PREVALENCE DEPENDENCE OF ATTRIBUTE-GAUGE KAPPA: INFERENCE FROM SOLDER-BUMP INSPECTION

1. STATEMENT

Model and conventions. A solder bump is either defective or good. The defect fraction (prevalence) of a population of bumps is v. Two inspectors each call every bump "defect" or "good". Both have the sensitivity Se, the probability of calling a defective bump defect, and the specificity Sp, the probability of calling a good bump good. Given the true state of a bump, their two calls are independent. Se and Sp are the same for all panels of bumps. Write

a = Se,  b = 1 − Sp,  J = a − b = Se + Sp − 1,

and take J > 0, so that a defective bump is more likely to be called defect than a good one. Let q be the probability that one inspector calls defect, and m the probability that both do. Cohen's kappa is κ = (p_o − p_e)/(1 − p_e), where p_o is the probability of equal calls and p_e is the value p_o would have if the two calls were independent with the same call rates.

Kappa law. For 0 < q < 1,

κ = v(1 − v)J²/[q(1 − q)],  q = va + (1 − v)b.  (1)

If 0 < Sp < 1, κ tends to 0 as v tends to 0, with initial slope J²/[b(1 − b)]. If Sp = 1, κ tends to Se instead. For 0 < b < a < 1, κ has one maximum in v, at

v*/(1 − v*) = √{b(1 − b)/[a(1 − a)]},  κ_max = {√[a(1 − b)] − √[b(1 − a)]}².  (2)

Line law. At fixed Se and Sp, all prevalences give points (q, m) on one straight line,

m = Sq − P,  S = a + b,  P = ab.  (3)

Inversion. Two panels A and B with different, unknown prevalences therefore determine all four parameters:

S = (m_A − m_B)/(q_A − q_B),  P = Sq_A − m_A,  J = √(S² − 4P),  (4)
Se = (S + J)/2,  Sp = 1 − (S − J)/2,  v_i = (q_i − b)/J.  (5)

The true state of the individual bumps is not needed.

Standard errors. Let each panel consist of N bumps drawn independently from its population. For panel i define

W_i = [m_i(1 − S)² + (q_i − m_i)S²/2 − (m_i − Sq_i)²]/N,
U_i = (q_i + m_i − 2q_i²)/(2N),
K_i = m_i(1 − q_i)/N − SU_i,

and let D = q_A − q_B. To first order in the sampling deviations,

Var(Se) = [(1 − v_B)²W_A + (1 − v_A)²W_B]/D²,  (6)
Var(Sp) = [v_B²W_A + v_A²W_B]/D²,  (7)
Var(v_A) = [U_A − 2gK_A + g²W_A + h_A²W_B]/J²,  (8)
Var(v_B) = [U_B + 2gK_B + g²W_B + h_B²W_A]/J²,  (9)

with g = [v_A(1 − v_B) + v_B(1 − v_A)]/D and h_i = 2v_i(1 − v_i)/D. The standard error is the square root of the variance, evaluated with the inferred values.

2. DATA AND PROBLEM

Two inspectors view the same bumps in three panels of 5000 bumps each. The counts below were made for this exercise and are rounded to whole bumps.

Panel A: both call defect 1637; exactly one calls defect 583; neither 2780.
Panel B: both call defect 166; exactly one calls defect 411; neither 4423.
Panel C: both call defect 51; exactly one calls defect 384; neither 4565.

No reference inspection tells which bumps are defective.

Problem. (i) Find what panel A alone says about Se and Sp. (ii) Infer Se, Sp, v_A and v_B from panels A and B, with standard errors. (iii) Use panel C, which is withheld from the inference, to test the line law.

3. SOLUTION

Reduction of the counts. If n₂ bumps are called defect by both inspectors and n₁ by exactly one, the estimates are

m = n₂/N,  q = (n₂ + n₁/2)/N,  κ = (m − q²)/[q(1 − q)].

The call rate q is the mean over the two inspectors, who have equal call rates in the model. The three panels give

Panel A: q = 0.3857, m = 0.3274, κ = 0.754.
Panel B: q = 0.0743, m = 0.0332, κ = 0.402.
Panel C: q = 0.0486, m = 0.0102, κ = 0.170.

(i) One panel. By equation (12) below, one panel fixes the product (a − q)(q − b) = κq(1 − q), hence

a = q + κq(1 − q)/(q − b).

This is an increasing function of b for b < q. Its end points follow from b ≥ 0 and a ≤ 1:

q + κ(1 − q) ≤ Se ≤ 1,  0 ≤ 1 − Sp ≤ q(1 − κ).

Panel A alone thus allows any Se from 0.849 to 1, each paired with its own 1 − Sp between 0 and 0.095. These limits take the estimates q and κ at face value; sampling error widens them. A second panel with another prevalence supplies a second curve, and the inspectors' parameters lie where the curves meet.

(ii) Two panels. Equation (4) gives

S = 0.9448,  P = 0.03700,  J = 0.8629.

Equations (5) to (9) then give, with one standard error after the sign ±,

Se = 0.904 ± 0.008,
Sp = 0.9591 ± 0.0024,
v_A = 0.400 ± 0.009,
v_B = 0.0387 ± 0.0033.

The solution is admissible: 0 < b < q_B < q_A < a < 1, so both prevalences lie between 0 and 1. Inserted into equation (1), the four values return the kappas of panels A and B.

Three consequences follow.

First, the same inspectors produce κ = 0.754 on panel A and κ = 0.402 on panel B. In the model the drop comes from the prevalence, since Se and Sp are common to both panels. For the inferred Se and Sp, equation (2) puts the largest attainable kappa at 0.754, reached at v* = 0.402.

Prevalence v runs from 0 to 1 in the plot of κ from equation (1), with Se = 0.904 and Sp = 0.9591 held fixed. The curve rises steeply at small v, passes a broad maximum and returns to 0 at v = 1. Panel A lies almost at the maximum and panel B on the steep rise; both points are on the curve by construction, because Se, Sp and the two prevalences were inferred from these panels.

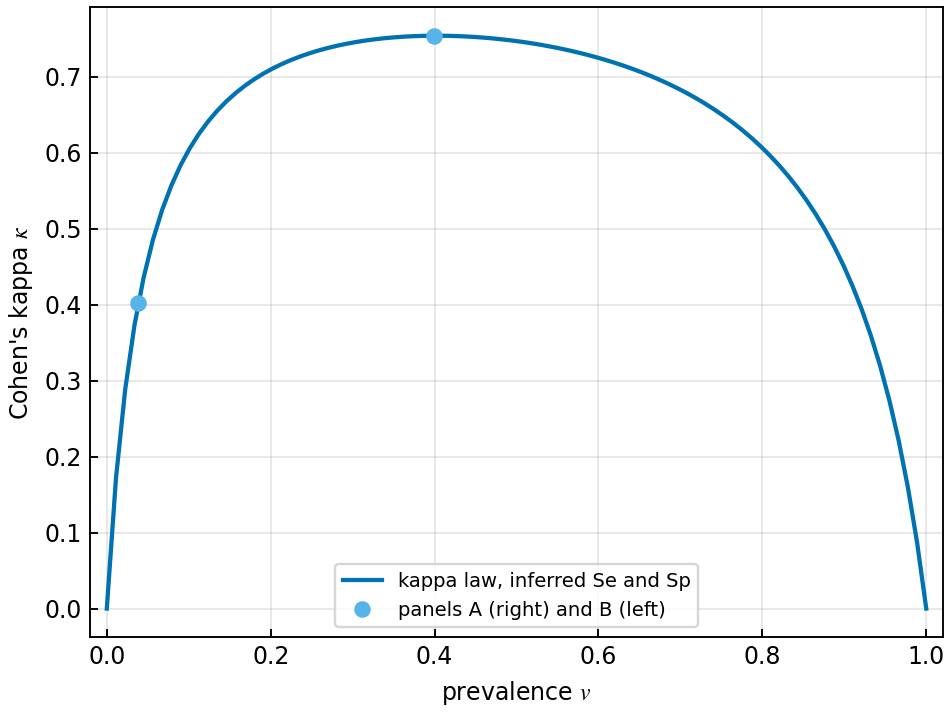

Second, the call rate of panel B exceeds its inferred prevalence by a factor of 1.92. The call rate is the sum of true calls, v_B·a = 0.0350, and false calls, (1 − v_B)b = 0.0393. The false calls are the larger part.

Third, the two panels do different work. Panel A supplies 79 percent of the variance of Se in equation (6), and panel B supplies 99 percent of the variance of Sp in equation (7). At fixed probabilities W_i, U_i and K_i all scale as 1/N, so four times as many bumps in both panels halve every standard error.

(iii) The withheld panel. From the call rate of panel C and the values of Se and Sp inferred from A and B, equation (12) predicts

κ_line = (a − q_C)(q_C − b)/[q_C(1 − q_C)] = 0.142.

The counts of panel C give 0.170. By equation (17) the difference, 0.028, has a standard error of 0.058. The difference is smaller than one standard error, so panel C gives no reason at that level to reject the line law. It also shows how far kappa falls when the call rate approaches the false-call probability b = 0.0409.

4. PROOF OF THE KAPPA LAW

Given a defective bump, both inspectors call defect with probability a²; given a good bump, with probability b². Averaging over the true state gives

m = va² + (1 − v)b²,  q = va + (1 − v)b.  (10)

Exactly one inspector calls defect with probability 2(q − m). Therefore

p_o = 1 − 2(q − m),
p_e = q² + (1 − q)² = 1 − 2q(1 − q).

Subtraction gives p_o − p_e = 2(m − q²), and 1 − p_e = 2q(1 − q). Hence

κ = (m − q²)/[q(1 − q)].  (11)

From equation (10),

m − q² = va² + (1 − v)b² − [va + (1 − v)b]²
= v(1 − v)a² + v(1 − v)b² − 2v(1 − v)ab
= v(1 − v)(a − b)².

This proves equation (1). Since q − b = vJ and a − q = (1 − v)J, the same law reads

κ = (a − q)(q − b)/[q(1 − q)].  (12)

For the limits and the maximum, let ρ = v/(1 − v) with 0 < v < 1. Because 1 − q = v(1 − a) + (1 − v)(1 − b), multiplying out q(1 − q) and dividing by v(1 − v) turns equation (1) into

κ = J²/[ρa(1 − a) + b(1 − b)/ρ + a + b − 2ab].  (13)

As v tends to 0, so does ρ. If 0 < b < 1, the term b(1 − b)/ρ grows without bound and κ tends to 0; since ρ/v tends to 1, κ/v tends to J²/[b(1 − b)]. If b = 0, that term is absent, J = a, and κ tends to a²/a = a = Se.

For 0 < b < a < 1 the denominator of equation (13) has the derivative a(1 − a) − b(1 − b)/ρ² with respect to ρ. It is negative below ρ* = √{b(1 − b)/[a(1 − a)]} and positive above. So κ rises up to ρ* and falls beyond it. With x = √[a(1 − b)] and y = √[b(1 − a)], the denominator at ρ* is x² + y² + 2xy = (x + y)². The numerator is J² = (x² − y²)², because x² − y² = a − b. Their quotient is (x − y)², which proves equation (2).

5. PROOF OF THE INVERSION

By equation (10), q − b = v(a − b). Therefore

m = b² + v(a² − b²) = b² + (q − b)(a + b) = (a + b)q − ab,

which is equation (3). The prevalence has dropped out of the relation between m and q; it sets the position of the point along the line.

Two panels with v_A ≠ v_B have q_A − q_B = J(v_A − v_B) ≠ 0. Their points fix the slope S and the intercept −P of the line. The numbers a and b are the two roots of

t² − St + P = 0,

whose discriminant is S² − 4P = (a − b)² = J². The convention J > 0 assigns the larger root to Se and the smaller to 1 − Sp. Without it, exchanging a with b and v with 1 − v would leave every q and m unchanged, and the data could not tell the two solutions apart. The prevalences follow from q_i = b + v_iJ. This proves equations (4) and (5).

If v_A = v_B, the two points coincide in expectation and no slope is defined. The factor 1/D² in equations (6) and (7) expresses the same loss of information.

6. PROOF OF THE ERROR FORMULAS

Deviation from the line. Let δq_i and δm_i be the deviations of the estimates from their expectations, and define

ε_i = δm_i − Sδq_i.

The inferred a and b satisfy m_i − (a + b)q_i + ab = 0 for both panels. The first-order variation of this condition is

ε_i = (q_i − b)δa + (q_i − a)δb = J[v_iδa − (1 − v_i)δb].  (14)

Writing it for A and B, solving the two linear equations and using D = J(v_A − v_B) gives

δa = [(1 − v_B)ε_A − (1 − v_A)ε_B]/D,
δb = [v_Bε_A − v_Aε_B]/D.  (15)

The panels are drawn independently, so ε_A and ε_B are uncorrelated. Squaring and averaging gives equations (6) and (7) with W_i = Var(ε_i); the variance of Sp equals that of b.

Variance of ε. Let X and Y be 1 or 0 as the first and the second inspector call a bump defect or good. The estimate of m − Sq, at fixed S, is the panel mean of

z = XY − S(X + Y)/2.

Its value is 1 − S if both call defect, −S/2 if exactly one does, and 0 otherwise. The probabilities of the first two cases are m and 2(q − m), so

E[z²] = m(1 − S)² + (q − m)S²/2,  E[z] = m − Sq.

The variance of the mean of N independent values is (E[z²] − E[z]²)/N, which is W_i.

Variance of q and its covariance with ε. The estimate of q is the mean of (X + Y)/2. Since X² = X and Y² = Y, E[(X + Y)²/4] = (q + m)/2, and

Var(q_i) = [(q_i + m_i)/2 − q_i²]/N = U_i.

Since XY(X + Y)/2 = XY, the covariance of the estimates of q and m is m_i(1 − q_i)/N. Subtracting S·Var(q_i) gives Cov(q_i, ε_i) = K_i.

Prevalences. The variation of q_i = v_ia + (1 − v_i)b yields

δv_i = [δq_i − v_iδa − (1 − v_i)δb]/J.

Inserting equation (15) gives

δv_A = [δq_A − gε_A + h_Aε_B]/J,
δv_B = [δq_B − h_Bε_A + gε_B]/J.  (16)

Squaring and averaging, with Cov(q_i, ε_i) = K_i within a panel and no correlation between panels, gives equations (8) and (9).

Withheld panel. Let r = m_C − Sq_C + P be the distance of point C from the line through A and B, measured along m. With t = (q_C − q_B)/(q_A − q_B), that line has the height tm_A + (1 − t)m_B at q_C. Measured from the true line, the three points have first-order distances ε_A, ε_B and ε_C, so

r = ε_C − tε_A − (1 − t)ε_B,
Var(r) = W_C + t²W_A + (1 − t)²W_B.

By equations (11) and (12), the observed kappa of panel C minus κ_line is r/[q_C(1 − q_C)]. The expected value of r is zero to first order, so the variation of the denominator enters at second order. The standard error of the difference is therefore

√Var(r)/[q_C(1 − q_C)].  (17)